\section*{Premises and conventions}

I work at zero temperature with identical bosons of mass $m$ that all occupy one wave function $\psi$, normalised so that $|\psi|^2$ is the number density. They interact through a contact repulsion of strength $g=4\pi\hbar^2a/m$, with scattering length $a>0$. The gas is held at chemical potential $\mu$, so the quantity to compare between states is
\begin{equation}
K[\psi]=\int d^3r\left[\frac{\hbar^2}{2m}|\nabla\psi|^2+(V-\mu)|\psi|^2+\frac g2|\psi|^4\right].
\label{K}
\end{equation}
By "vortex energy" I mean the excess $\Delta K$ of the vortex state over the vortex-free state at the same $\mu$. The container or trap is symmetric about the $z$ axis and rotates about it at angular velocity $\Omega>0$. In equilibrium with it, the gas minimises $K-\Omega L_z$, where $L_z=\int d^3r\,\psi^*(-i\hbar\,\partial_\varphi)\psi$.

I define the thermodynamic critical rotation $\Omega_c$ by comparing two states: the vortex-free one, with $L_z=0$, and the one with a single vortex on the axis. At $\Omega_c$ their values of $K-\Omega L_z$ coincide.

\section*{Circulation}

I write $\psi=|\psi|e^{iS}$. The current divided by the density gives the velocity $\mathbf v=(\hbar/m)\nabla S$. Since $\psi$ is single-valued, $S$ changes by $2\pi q$ with integer $q$ around any closed path on which $\psi\neq0$. Hence
\begin{equation}
\oint\mathbf v\cdot d\boldsymbol\ell=\frac{\hbar}{m}\,2\pi q=q\,\frac hm .
\end{equation}
For the axial vortex I take $S=q\varphi$ with $q\geq1$, which gives the azimuthal speed $v=q\hbar/(mr)$.

\section*{Reduction of the energy in a cylinder}

The cylinder has radius $R$ and length $L$, with $V=0$ inside. I impose no value of $\psi$ on the walls, so the natural condition there is a vanishing normal derivative. The vortex-free density is then $n=\mu/g$ throughout. I define the healing length by
\begin{equation}
\xi=\frac{\hbar}{\sqrt{2mgn}},\qquad gn=\frac{\hbar^2}{2m\xi^2}.
\label{xi}
\end{equation}
Completing the square in (\ref{K}) gives
\begin{equation}
-\mu|\psi|^2+\frac g2|\psi|^4=\frac g2\left(|\psi|^2-n\right)^2-\frac g2n^2 .
\end{equation}
The last term is the vortex-free value and drops out of $\Delta K$. For the vortex I set $\psi=\sqrt n\,f(x)e^{iq\varphi}$ with $x=r/\xi$ and real $f\geq0$. The gradient term yields $f'^2+q^2f^2/x^2$. By (\ref{xi}), $gn^2\xi^2/2=\hbar^2n/(4m)$, so the interaction term carries a relative factor $1/2$:
\begin{equation}
\frac{\Delta K}{L}=\frac{\pi n\hbar^2}{m}\,e_q(X),\qquad
e_q(X)=\min_f\int_0^X\!\left[f'^2+\frac{q^2f^2}{x^2}+\frac12(1-f^2)^2\right]x\,dx,\qquad X=\frac R\xi .
\label{e}
\end{equation}

\section*{Why the energy is a logarithm}

I bound $e_q$ from both sides. For the upper bound I insert $f=x$ for $x<1$ and $f=1$ beyond:
\begin{equation}
e_q(X)\leq q^2\ln X+\frac{1+q^2}{2}+\frac1{12}.
\label{up}
\end{equation}
For the lower side I put $\rho=f^2$ and use an identity valid for any $W$,
\begin{equation}
W\rho+\frac12(1-\rho)^2=W-\frac{W^2}{2}+\frac12(\rho-1+W)^2 .
\label{square}
\end{equation}
With $W=q^2/x^2$, the last two terms of the integrand in (\ref{e}) are at least $q^2/x^2-q^4/(2x^4)$. Take the minimising profile for a larger radius $X'>X$. Its restriction to $[0,X]$ costs at least $e_q(X)$, and the outer part obeys the bound just found. Therefore
\begin{equation}
e_q(X')-e_q(X)\geq q^2\ln\frac{X'}{X}-\frac{q^4}{4}\left(\frac1{X^2}-\frac1{X'^2}\right).
\end{equation}
So $e_q(X)-q^2\ln X-q^4/(4X^2)$ does not decrease with $X$, and (\ref{up}) bounds it from above. It converges. I call the limit $q^2\ln C_q$, which gives, for $R/\xi\to\infty$,
\begin{equation}
\frac{\Delta K}{L}=\frac{\pi n\hbar^2}{m}\,q^2\ln\frac{C_qR}{\xi}.
\label{line}
\end{equation}
The coefficient of the logarithm scales as $q^2$. The core constant $C_q$ depends on $q$, so the whole energy follows $q^2$ in its leading logarithm.

\section*{The core constant for one quantum}

I now need $C=C_1$. I bracket it with a trial profile $f_t$ and a bound on the error made by using it. Any trial profile gives an upper bound on $e_1$. For a matching lower bound I let $w=f_t'/f_t$ and start from $(f'-wf)^2\geq0$, which holds for every $f$:
\begin{equation}
f'^2\geq 2wff'-w^2f^2=w\rho'-w^2\rho .
\end{equation}
I multiply by $x$ and integrate the first term by parts. Finite energy requires $\rho(0)=0$, and for a trial profile linear in $x$ at the origin $xw\to1$, so the lower boundary term vanishes. The upper one, $Xw(X)\rho(X)$, is non-negative if $f_t$ increases, and I drop it. This leaves
\begin{equation}
e_1(X)\geq\min_\rho\int_0^X\left[U\rho+\frac12(1-\rho)^2\right]x\,dx,\qquad
U=\frac1{x^2}-w^2-w'-\frac wx=\frac1{x^2}-\frac{f_t''}{f_t}-\frac{f_t'}{xf_t}.
\end{equation}
By (\ref{square}) the integrand is at least $(U-U^2/2)x$. For $f=f_t$ the starting inequality is an equality, and the difference between the trial energy and the lower bound is the integral of the last square in (\ref{square}), up to a boundary term that vanishes as $X\to\infty$ for the profile below. With $C_t$ the constant that $f_t$ gives,
\begin{equation}
0\leq\ln C_t-\ln C\leq\Delta,\qquad \Delta=\frac12\int_0^\infty \mathcal R^2\,x\,dx,\qquad \mathcal R=1-f_t^2-U .
\label{gap}
\end{equation}
Here $f_t\mathcal R$ is the residual of the stationarity equation $f''+f'/x-f/x^2+f-f^3=0$, so a profile that solves it has $\Delta=0$.

With $t=x^2$ I choose
\begin{equation}
f_t=x\,\eta(t),\qquad \eta^2=\frac{s+bt}{D},\qquad D=1+(s+b)t+bt^2,\qquad b=\frac{s(s-1/4)}{1-s}.
\end{equation}
Then $1-f_t^2=(1+bt)/D$, which tends to $1/x^2$ times one at large $x$, as the balance of the terms $-f/x^2+f-f^3$ demands. The relation between $b$ and $s$ makes $\mathcal R$ vanish at the origin: there $\mathcal R=1+4(b/s-s-b)=0$. For $1/4<s<1$ the profile increases, since $b>0$ and
\begin{equation}
\frac{d f_t^2}{dt}=\frac{s+2bt+b^2t^2}{D^2}>0 .
\end{equation}
In terms of $t$, with primes on $\eta$ meaning $d/dt$, $f_t$ has the $x$-derivative $\eta+2t\eta'$, and
\begin{equation}
U=-\frac{8\eta'+4t\eta''}{\eta}.
\end{equation}
I remove the logarithm by subtracting $\frac12\int_0^{X^2}dt/(1+t)=\frac12\ln(1+X^2)$, which differs from $\ln X$ by a term that vanishes as $X\to\infty$:
\begin{equation}
\ln C_t=\frac12\int_0^\infty\!dt\left[(\eta+2t\eta')^2+\eta^2-\frac1{1+t}+\frac12\left(\frac{1+bt}{D}\right)^2\right].
\end{equation}
For the assumed trial parameter $s=0.34$, numerical integration gives $\ln C_t=0.3820$ and $\Delta=0.0013$. The bracket is therefore
\begin{equation}
1.463\leq C\leq 1.465.
\end{equation}
I use the middle of the bracket in $\ln C$, which is off by at most $\Delta/2$, and obtain
\begin{equation}
C=1.46,\qquad \frac{\Delta K}{L}=\frac{\pi n\hbar^2}{m}\ln\frac{1.46\,R}{\xi}\qquad(q=1).
\end{equation}

\section*{Critical rotation in the cylinder}

The vortex state is an eigenfunction of $-i\hbar\,\partial_\varphi$, so $L_z=q\hbar N_v$, where $N_v$ is its particle number. I need $N_v$ relative to the vortex-free number $N=\pi R^2Ln$. The Cauchy--Schwarz inequality gives
\begin{equation}
\left|1-\frac{N_v}{N}\right|=\frac2{X^2}\left|\int_0^X(1-f^2)x\,dx\right|\leq\frac2{X^2}\sqrt{2e_q}\,\frac{X}{\sqrt2}=\frac{2\sqrt{e_q}}{X},
\end{equation}
because the interaction part of (\ref{e}) cannot exceed $e_q$. As $e_q$ grows like $\ln X$, the ratio $N_v/N$ tends to one. Equating $\Delta K$ to $\Omega L_z$ then yields
\begin{equation}
\Omega_q=\frac{\Delta K}{q\hbar N}=\frac{q\hbar}{mR^2}\ln\frac{C_qR}{\xi},
\qquad
\Omega_c=\Omega_1=\frac{\hbar}{mR^2}\ln\frac{CR}{\xi}.
\label{cyl}
\end{equation}
For fixed $q$ the ratio $\Omega_q/\Omega_1$ tends to $q$ as $R/\xi\to\infty$. In that limit the singly quantised vortex becomes favourable at a lower rotation than the axial vortex with $q=2$ or any other fixed $q>1$.

\section*{Thomas--Fermi cloud in a harmonic trap}

Now $V=\frac12m(\omega_\perp^2r^2+\omega_z^2z^2)$. In the Thomas--Fermi premise I leave out the gradient of the vortex-free density, so that
\begin{equation}
n_{\rm TF}=\frac{\mu-V}{g}=n_0\left(1-\frac{r^2}{R_\perp^2}-\frac{z^2}{Z^2}\right),\qquad
n_0=\frac\mu g,\quad R_\perp^2=\frac{2\mu}{m\omega_\perp^2},\quad Z^2=\frac{2\mu}{m\omega_z^2}.
\end{equation}
Completing the square as before replaces $n$ by $n_{\rm TF}$:
\begin{equation}
(V-\mu)|\psi|^2+\frac g2|\psi|^4=\frac g2\left(|\psi|^2-n_{\rm TF}\right)^2-\frac g2n_{\rm TF}^2 .
\end{equation}
I take two further premises. Each slice $dz$ is treated as a piece of a straight vortex at the local axial density, and outside the core the density equals $n_{\rm TF}$. I keep the leading result for $\xi_0/R_\perp\to0$ at fixed $Z/R_\perp$, where $\xi_0$ is the healing length at density $n_0$.

With $u=z/Z$, a slice has axial density $\nu$, radius $\varrho$ and local healing length $\xi_z$ given by
\begin{equation}
\nu=n_0(1-u^2),\qquad \varrho=R_\perp\sqrt{1-u^2},\qquad \xi_z=\frac{\xi_0}{\sqrt{1-u^2}} .
\end{equation}
I split the slice at a radius $r_1$ with $\xi_z\ll r_1\ll\varrho$. Inside, (\ref{line}) applies with $R$ replaced by $r_1$. Outside, the kinetic energy of the flow gives
\begin{equation}
\frac{\pi\hbar^2}{m}\int_{r_1}^{\varrho}\frac{\nu}{r}\left(1-\frac{r^2}{\varrho^2}\right)dr
=\frac{\pi\hbar^2\nu}{m}\left[\ln\frac{\varrho}{r_1}-\frac12+\frac{r_1^2}{2\varrho^2}\right].
\end{equation}
The last term vanishes as $r_1/\varrho\to0$. In the sum $r_1$ cancels, and $\varrho/\xi_z=(1-u^2)R_\perp/\xi_0$, so
\begin{equation}
\frac{d\,\Delta K}{dz}=\frac{\pi\hbar^2n_0}{m}(1-u^2)\left[\ln\frac{Ce^{-1/2}R_\perp}{\xi_0}+\ln(1-u^2)\right].
\label{slice}
\end{equation}
The length integral needs two numbers. The first is $\int_{-1}^1(1-u^2)\,du=4/3$. For the second I split $\ln(1-u^2)=\ln(1+u)+\ln(1-u)$. Both parts contribute equally by symmetry, and $y=1+u$ gives
\begin{equation}
\int_{-1}^{1}(1-u^2)\ln(1-u^2)\,du=2\int_0^2(2y-y^2)\ln y\,dy=\frac83\ln2-\frac{20}9=\frac43\left(\ln4-\frac53\right).
\end{equation}
Inserting both into (\ref{slice}) and collecting the constants, $-1/2-5/3=-13/6$, I find
\begin{equation}
\Delta K=\frac{4\pi\hbar^2n_0Z}{3m}\ln\frac{C_{\rm 3D}R_\perp}{\xi_0},\qquad C_{\rm 3D}=4e^{-13/6}C=0.671 .
\label{trapE}
\end{equation}

The angular momentum is $\hbar N$ to the same leading order. Each slice contains $\pi\nu\varrho^2/2$ particles per length, hence
\begin{equation}
N=\frac{\pi n_0R_\perp^2Z}{2}\int_{-1}^1(1-u^2)^2du=\frac{8\pi}{15}\,n_0R_\perp^2Z .
\end{equation}
Dividing (\ref{trapE}) by $\hbar N$ gives the prefactor $(4/3)(15/8)=5/2$ and
\begin{equation}
\Omega_c=\frac{5\hbar}{2mR_\perp^2}\ln\frac{0.671\,R_\perp}{\xi_0}.
\label{trap}
\end{equation}
The axial length $Z$ has cancelled. The trap frequency can be expressed through the same lengths. From $\mu=gn_0=\hbar^2/(2m\xi_0^2)$ and the definition of $R_\perp$,
\begin{equation}
\omega_\perp=\frac{\hbar}{m\xi_0R_\perp},\qquad
\frac{\Omega_c}{\omega_\perp}=\frac52\,\frac{\xi_0}{R_\perp}\ln\frac{C_{\rm 3D}R_\perp}{\xi_0}.
\label{ratio}
\end{equation}
In the rotating frame the radial confinement is $\frac12m(\omega_\perp^2-\Omega^2)r^2$, so the cloud stays bound for $\Omega<\omega_\perp$. The right-hand side of (\ref{ratio}) tends to zero with $\xi_0/R_\perp$, which places $\Omega_c$ inside this range in the limit considered.

\section*{Illustration: a rotating condensate of $^6$Li dimers}

I treat each dimer as one point boson and set its mass to twice the atomic mass of 6.015 amu. The model cloud has a given central dimer density of 5 × 10¹² cm$^{-3}$ and a given radius $R_\perp$ of 40 µm. For the dimer--dimer scattering length I use an assumed value of 50 nm, so the rotation rates below belong to this model.

The circulation quantum is $h/m$, with $m$ the dimer mass, and equals 3.32 × 10⁻⁸ m$^2$/s. Substituting $g=4\pi\hbar^2a/m$ into (\ref{xi}) gives
\begin{equation}
\xi_0=\frac1{\sqrt{8\pi an_0}} ,
\end{equation}
which is 399 nm. The ratio $R_\perp/\xi_0$ is 100, and the gas parameter $n_0a^3$ is 6.3 × 10⁻⁴.

Equation (\ref{trap}) then yields $\Omega_c$ = 34.7 rad/s, a rotation frequency $\Omega_c/2\pi$ of 5.53 Hz. By (\ref{ratio}) the trap frequency $\omega_\perp/2\pi$ is 52.7 Hz, so $\Omega_c/\omega_\perp$ = 0.105 and the rotating cloud remains confined.

The critical rotation frequency $\Omega_c/2\pi$ is compared with the trap frequency $\omega_\perp/2\pi$ in the plot, as the radius $R_\perp$ varies at a fixed central dimer density of 5 × 10¹² cm$^{-3}$ and a fixed scattering length of 50 nm. Holding the density fixed means that a larger cloud belongs to a weaker trap. The critical rotation stays below the trap frequency over the whole range shown and falls faster with radius, so the gap between them widens on the logarithmic scale.

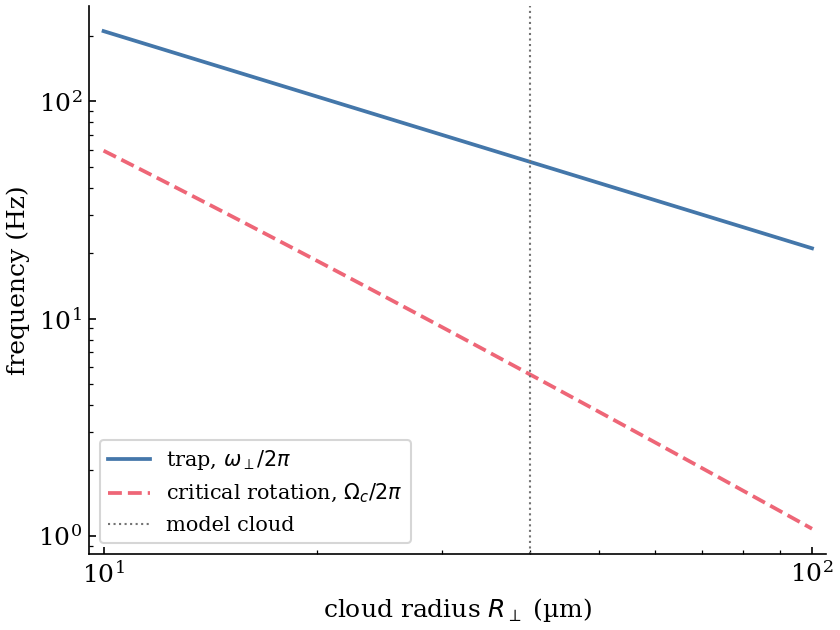

The assumed scattering length enters (\ref{trap}) through the logarithm alone when $n_0$ and $R_\perp$ are held fixed. Doubling $a$ divides $\xi_0$ by $\sqrt2$ and multiplies $\Omega_c$ by 1.08.